## Upper bound on the curvature of a misfitting bilayer

**Result.** A film (thickness $h_f$, biaxial modulus $M_f$) is bonded to a substrate ($h_s$, $M_s$), with $H=h_f+h_s$. The misfit $e$ is the film's stress-free in-plane strain minus the substrate's. Curvature $\kappa$ is positive when the film is on the convex side. Then

$$|\kappa|\le\frac{3|e|}{2H},$$

and for $e\ne0$ equality holds if and only if $M_fh_f^2=M_sh_s^2$.

**Premises.** Both layers are linearly elastic, with positive moduli and equibiaxial stress. Deflections are small, curvature is uniform and spherical, and no external force or moment acts.

**Proof.** With $z=0$ at the interface and $z>0$ in the film, the strain is $\varepsilon_0+\kappa z$. The stresses are $M_s(\varepsilon_0+\kappa z)$ and $M_f(\varepsilon_0+\kappa z-e)$. Put $a=M_fh_f$, $b=M_sh_s$ and $D=ah_f-bh_s$. Zero force and zero moment give

$$(a+b)\varepsilon_0+\tfrac12D\kappa=ae,$$

$$\tfrac12D\varepsilon_0+\tfrac13(ah_f^2+bh_s^2)\kappa=\tfrac12aeh_f.$$

Eliminating $\varepsilon_0$ yields

$$\kappa=\frac{6abHe}{D^2+4abH^2}.$$

Since $D^2\ge0$, the bound follows, with equality for $e\ne0$ only at $D=0$.

### Inverse problem: copper on polyimide

Two square coupons of side 1 mm have polyimide of thickness 25 µm. They share the same $e$ and $m=M_f/M_s$. The rounded data below were made for this exercise.

| Coupon | Copper $h_f$ / µm | $\kappa$ / m⁻¹ |
|---|---:|---:|
| 1 | 0.5 | 28.1 |
| 2 | 10 | 20.2 |

Each curvature has an independent standard uncertainty of 0.2 m⁻¹; thicknesses are taken as exact. Find $m$ and $e$ with their uncertainties.

**Solution.** The corner rises $\kappa L^2/4$, with $L$ the side, are 7.03 and 5.05 µm, below the respective total thicknesses.

Let $r_i=h_{f,i}/h_s$ and $s_i=2H_i\kappa_i/3$. The curvature formula becomes

$$e=s_iG_i,\qquad G_i=1+\frac{(mr_i^2-1)^2}{4mr_i(1+r_i)^2}.$$

Thus each $s_i$ is a lower bound on $e$: 4.78 × 10⁻⁴ and 4.71 × 10⁻⁴. Equating $s_1G_1$ and $s_2G_2$, with $q_i=s_i/[4(1+r_i)^2]$, gives $Am^2+Bm+C=0$, where

$$A=q_2r_2^3-q_1r_1^3,\qquad C=\frac{q_2}{r_2}-\frac{q_1}{r_1},$$

$$B=s_2-s_1-2(q_2r_2-q_1r_1).$$

Here $A>0$ and $C<0$, so the roots have opposite signs. The positive one is

$$m=\frac{-B+\sqrt{B^2-4AC}}{2A}.$$

It gives $m=$ 45.1, and then $e=s_1G_1=$ 6.00 × 10⁻⁴.

The plot below shows the curvature and its upper bound against copper thickness, with $h_s=$ 25 µm and the fitted $m$ and $e$ held fixed. The curvature touches the bound only at $h_f=h_s/\sqrt m=$ 3.72 µm, and the two coupons lie below the bound on opposite sides of this thickness.

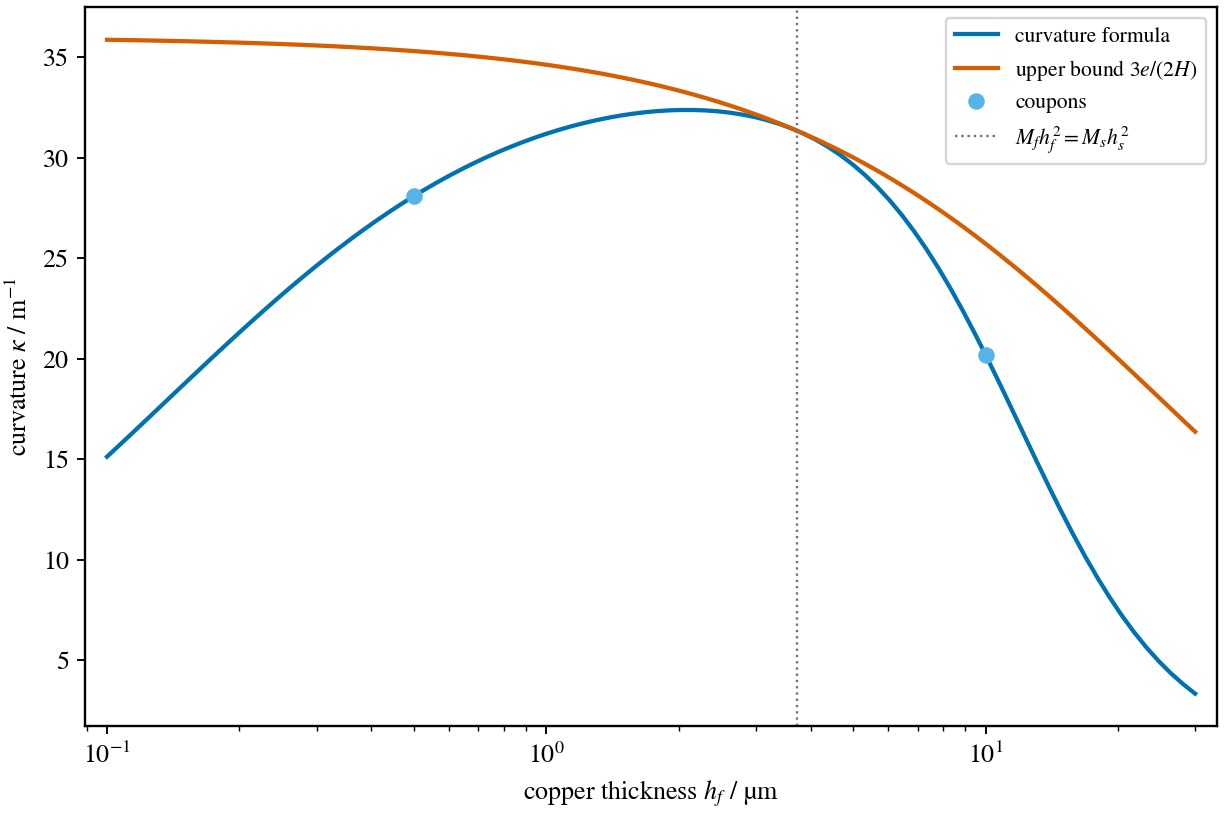

**Error propagation.** Let $u_i=\delta\kappa_i/\kappa_i$ and

$$g_i=\frac{\partial\ln G_i}{\partial\ln m}=\frac{m^2r_i^4-1}{4mr_i(1+r_i)^2G_i}.$$

To first order, $\delta\ln e=u_i+g_i\,\delta\ln m$ for both coupons. Hence

$$\delta\ln m=\frac{u_1-u_2}{g_2-g_1},\qquad
\delta\ln e=\frac{g_2u_1-g_1u_2}{g_2-g_1}.$$

For independent errors with relative standard uncertainties $\sigma_i$,

$$\sigma_{\ln m}=\frac{\sqrt{\sigma_1^2+\sigma_2^2}}{|g_2-g_1|},\qquad
\sigma_{\ln e}=\frac{\sqrt{g_2^2\sigma_1^2+g_1^2\sigma_2^2}}{|g_2-g_1|}.$$

The standard uncertainties are 1.1 in $m$ and 3.5 × 10⁻⁶ in $e$.

Since $mr_1^2<1<mr_2^2$, we have $g_1<0<g_2$. The error $\delta\ln e$ is therefore a weighted mean of $u_1$ and $u_2$ with positive weights, whereas $\delta\ln m$ is their difference multiplied by $1/(g_2-g_1)=$ 2.02.